# A Nakajima–Zwanzig equation with an unshifted coupling

## The wrong attempt

**Lecturer:** The decay time you obtained is wrong. State your model and your steps, and we will find the faulty line.

**Student:** An exciton occupies one of two equivalent trap sites, $|1\rangle$ and $|2\rangle$, in a model semiconductor. With the site energy set to zero and $\sigma_x=|1\rangle\langle2|+|2\rangle\langle1|$,

$$H=H_B+\sigma_x(J+X).$$

Here $H_B$ describes harmonic phonons with thermal state $\rho_B$, and $J>0$ is the mean transfer integral. Its fluctuation $X$ is linear in the phonon displacements, so the thermal average $\langle X\rangle$ vanishes. I assume a phonon continuum with $\mathrm{Re}\langle X(s)X(0)\rangle=\Delta^2e^{-s/\tau}$ for $s\ge0$, where $X(s)$ evolves under $H_B$. I define

$$\Omega=\frac{2J}{\hbar},\qquad K(s)=\frac{4\Delta^2}{\hbar^2}e^{-s/\tau},\qquad \gamma=\int_0^\infty K\,ds=\frac{4\Delta^2\tau}{\hbar^2}.$$

The initial state is $|1\rangle\langle1|\otimes\rho_B$. With $\rho_S=\mathrm{Tr}_B\,\rho$ and $|\pm\rangle=(|1\rangle\pm|2\rangle)/\sqrt2$, I follow $w=2\langle+|\rho_S|-\rangle$. Its real part is the population difference $z=p_1-p_2$, and $w(0)=1$.

**Lecturer:** How do you eliminate the phonons?

**Student:** I write $\dot\rho=L\rho=-(i/\hbar)[H,\rho]$ and take a time-independent projector $P$, with $Q=1-P$. The equation $Q\dot\rho=QLQ\rho+QLP\rho$ has the solution

$$Q\rho(t)=e^{QLt}Q\rho(0)+\int_0^t e^{QLs}QLP\rho(t-s)\,ds.$$

Inserting it into $P\dot\rho=PLP\rho+PLQ\rho$ gives the Nakajima–Zwanzig equation,

$$P\dot\rho(t)=PLP\rho(t)+\int_0^t PLe^{QLs}QLP\rho(t-s)\,ds+PLe^{QLt}Q\rho(0).\tag{1}$$

I choose $P\rho=\rho_S\otimes\rho_B$, so the last term vanishes for my initial state. Then come three steps.

(a) Split $L=L_0+L_V$ according to $H_0=H_B$ and $V=\sigma_x(J+X)$, so that $PL_0=L_0P=0$.

(b) Set $PL_VP=0$, because first-order bath terms average out.

(c) The second-order kernel is then $PL_Ve^{L_0s}L_VP$. Between $\langle+|$ and $|-\rangle$, each commutator with $V$ becomes an anticommutator with $J+X$, which gives

$$\dot w=-\int_0^t\left[\Omega^2+K(s)\right]w(t-s)\,ds.\qquad\text{(wrong)}\tag{2}$$

For $\gamma\tau\ll1$ and $\Omega\tau\ll1$ I replace the $K$ term by $-\gamma w$. Then $\ddot z+\gamma\dot z+\Omega^2z=0$ with $\dot z(0)=-\gamma$. For $\Omega>\gamma/2$ and $\nu=\sqrt{\Omega^2-\gamma^2/4}$,

$$z=e^{-\gamma t/2}\left(\cos\nu t-\frac{\gamma}{2\nu}\sin\nu t\right).\qquad\text{(wrong)}\tag{3}$$

The oscillation between the sites decays in a time $2/\gamma$.

## The symptom

**Lecturer:** Your kernel tends to the plateau $\Omega^2$, so its time integral diverges. Yet the phonon correlation decays in a time $\tau$.

**Student:** A long memory need not be a mistake. Switch the phonons off with $\Delta=0$, and (2) gives $w=\cos\Omega t$. That is the correct population difference for two isolated sites.

**Lecturer:** Now compute the purity. The diagonal elements of $\rho_S$ in the $\pm$ basis stay at $1/2$, so

$$\mathrm{Tr}\,\rho_S^2=\tfrac12\left(1+|w|^2\right).$$

At $\Omega t=\pi/2$ your solution gives $1/2$. A pure state has become completely mixed with no bath attached. Unitary evolution under $J\sigma_x$ gives $w=e^{-i\Omega t}$ and keeps the purity at 1.

## The faulty line

**Lecturer:** The fault is step (b). The operator multiplying $\sigma_x$ has the mean $J$, so

$$PL_VP\rho=-\frac{iJ}{\hbar}[\sigma_x,\rho_S]\otimes\rho_B,$$

which contributes $-i\Omega w$ to $\dot w$. You used (b) twice. First you deleted this precession term. Then you dropped $Q$ from the kernel, whose second-order form is

$$PL_Ve^{L_0s}QL_VP=PL_Ve^{L_0s}L_VP-(PL_VP)^2.$$

On $w$ the right side acts as $-[\Omega^2+K(s)]+\Omega^2$. The plateau cancels. To make (b) true, shift the mean of the coupling into $H_0$.

## The mended derivation

**Student:** A shift adds and subtracts the same term. How can that change anything?

**Lecturer:** It leaves $H$ and equation (1) unchanged, but (b) is a statement about the split. Take

$$H_0'=H_B+J\sigma_x,\qquad V'=\sigma_xX.$$

Now $PL_{V'}P=0$ follows from $\langle X\rangle=0$, and $P$ commutes with $L_0'$. Hence $PLP=PL_0'P$, and the kernel to second order in $V'$ is $PL_{V'}e^{L_0's}L_{V'}P$. The propagator supplies a phase $e^{-i\Omega s}$:

$$\dot w=-i\Omega w-\int_0^tK(s)\,e^{-i\Omega s}\,w(t-s)\,ds.\tag{4}$$

Substituting $w=e^{-i\Omega t}v$ leaves $\dot v=-\int_0^tK(s)\,v(t-s)\,ds$. For $\gamma\tau\ll1$, $v$ changes little within the memory time, and for $t\gg\tau$ the Markov limit is $\dot v=-\gamma v$. Thus

$$w=e^{-(\gamma+i\Omega)t},\qquad z=e^{-\gamma t}\cos\Omega t.\tag{5}$$

The decay time is $1/\gamma$, half of yours.

**Student:** That is one second-order result against another. Why should I trust yours?

**Lecturer:** Because this model can be solved without truncation. Since $\sigma_x$ commutes with $H$, $w$ equals $e^{-i\Omega t}$ times a thermal average of time-ordered exponentials of $X$. For harmonic phonons, Wick's theorem ends the cumulant series at second order. The exponent is $-\int_0^t(t-s)K(s)\,ds$, so

$$z=\exp\left\{-\gamma\left[t-\tau\left(1-e^{-t/\tau}\right)\right]\right\}\cos\Omega t.\tag{6}$$

This envelope differs from that of (5) by a factor between 1 and $e^{\gamma\tau}$.

## The diagonal projector

**Student:** I have another objection. Let $P$ keep the diagonal elements $q_m$ of $\rho$ in the joint site and phonon eigenstates of $H_B$, with energies $E_m$. Then $PLP=0$ without any shift, because a commutator with a diagonal matrix has no diagonal elements. My initial state is diagonal, so to second order in $V$ equation (1) reads

$$\dot q_m=\sum_n\int_0^t\frac{2|V_{mn}|^2}{\hbar^2}\cos(\omega_{mn}s)\left[q_n(t-s)-q_m(t-s)\right]ds,$$

with $\omega_{mn}=(E_m-E_n)/\hbar$. Summing over final phonon states and averaging thermally over initial ones gives the site-to-site kernel $[\Omega^2+K(s)]/2$. The kernel for $z$ is twice that, just as in (2).

**Lecturer:** That population kernel is correct to second order in the whole of $V$. Its Markov limit requires a continuum of final states, and populations that change little while the summed kernel decays. Then $\int_0^\infty\cos\omega s\,ds=\pi\delta(\omega)$ gives the Pauli equation with golden-rule rates:

$$\dot q_m=\sum_nk_{mn}(q_n-q_m),\qquad k_{mn}=\frac{2\pi}{\hbar}|V_{mn}|^2\,\delta(E_m-E_n).$$

The $X$ part has such a continuum. It gives a site-to-site rate $\gamma/2$ and damps $z$ at the rate $\gamma$. The $J$ part joins two discrete states of equal energy and has no Markov limit.

**Student:** But I kept the full memory of the $J$ part. What did I lose?

**Lecturer:** Write $w=z+iy$ in $\dot w=-(\gamma+i\Omega)w$ and eliminate $y$, using $y(0)=0$:

$$\dot z=-\gamma z-\Omega^2\int_0^te^{-\gamma s}z(t-s)\,ds.$$

Your plateau replaces $e^{-\gamma s}$ by 1, which leaves $y$ undamped. The missing terms begin at fourth order, with $\Omega^2\gamma s\propto J^2\Delta^2$, but they become comparable to the plateau at $s\sim1/\gamma$. Keeping them gives $\ddot z+2\gamma\dot z+(\Omega^2+\gamma^2)z=0$, with twice your damping coefficient.

## The size of the error

**Student:** How much does that matter for the two traps?

**Lecturer:** Take the assumed model values $J$ = 2 meV, $\Delta$ = 1.5 meV and $\tau$ = 20 fs. Then $\Omega$ = 6.08 ps⁻¹ and $\gamma$ = 0.415 ps⁻¹, so $\gamma\tau$ = 0.0083 and $\Omega\tau$ = 0.12. Your decay time is 4.81 ps, and the mended one is 2.41 ps. After whole periods $2\pi/\Omega$, the population $p_1=(1+z)/2$ of the starting site is:

| Periods | Time (ps) | Wrong, (3) | Mended, (5) | Untruncated, (6) |
|---|---|---|---|---|
| 1 | 1.03 | 0.903 | 0.825 | 0.828 |
| 3 | 3.10 | 0.763 | 0.638 | 0.639 |
| 6 | 6.20 | 0.638 | 0.538 | 0.538 |

**Student:** Could my replacement of the $K$ term by $-\gamma w$ be the cause instead?

**Lecturer:** Without that replacement, the poles of the Laplace transform of (2) satisfy $u+\Omega^2/u+\gamma/(1+u\tau)=0$. The oscillating pair decays at 0.206 ps⁻¹, close to your $\gamma/2$ = 0.208 ps⁻¹, so the factor of two remains. After three periods the slip overestimates $p_1$ by 0.124, whereas the mended result is off by 0.001.

The population $p_1$ of the starting site is plotted against time for all three results, with $J$ = 2 meV, $\Delta$ = 1.5 meV and $\tau$ = 20 fs. The mended and untruncated curves nearly coincide, and their oscillation about $1/2$ decays in the time $1/\gamma$ = 2.41 ps. Your curve has almost the same period, but its oscillation lasts twice as long.

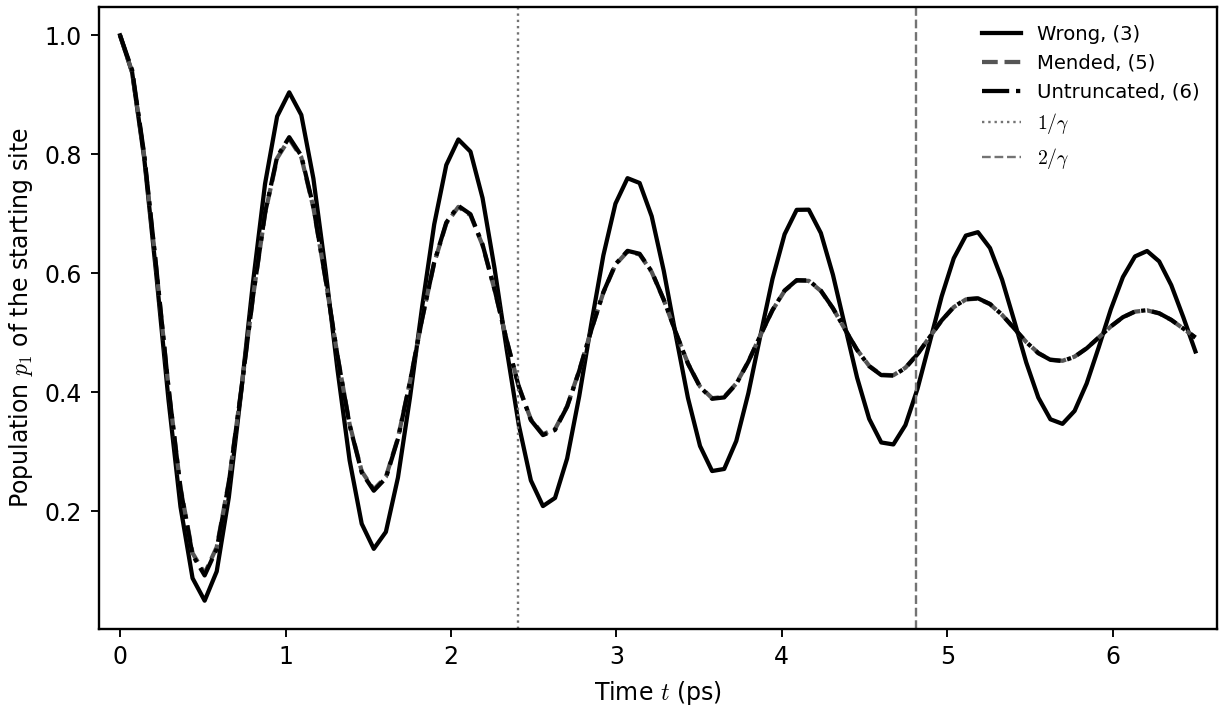

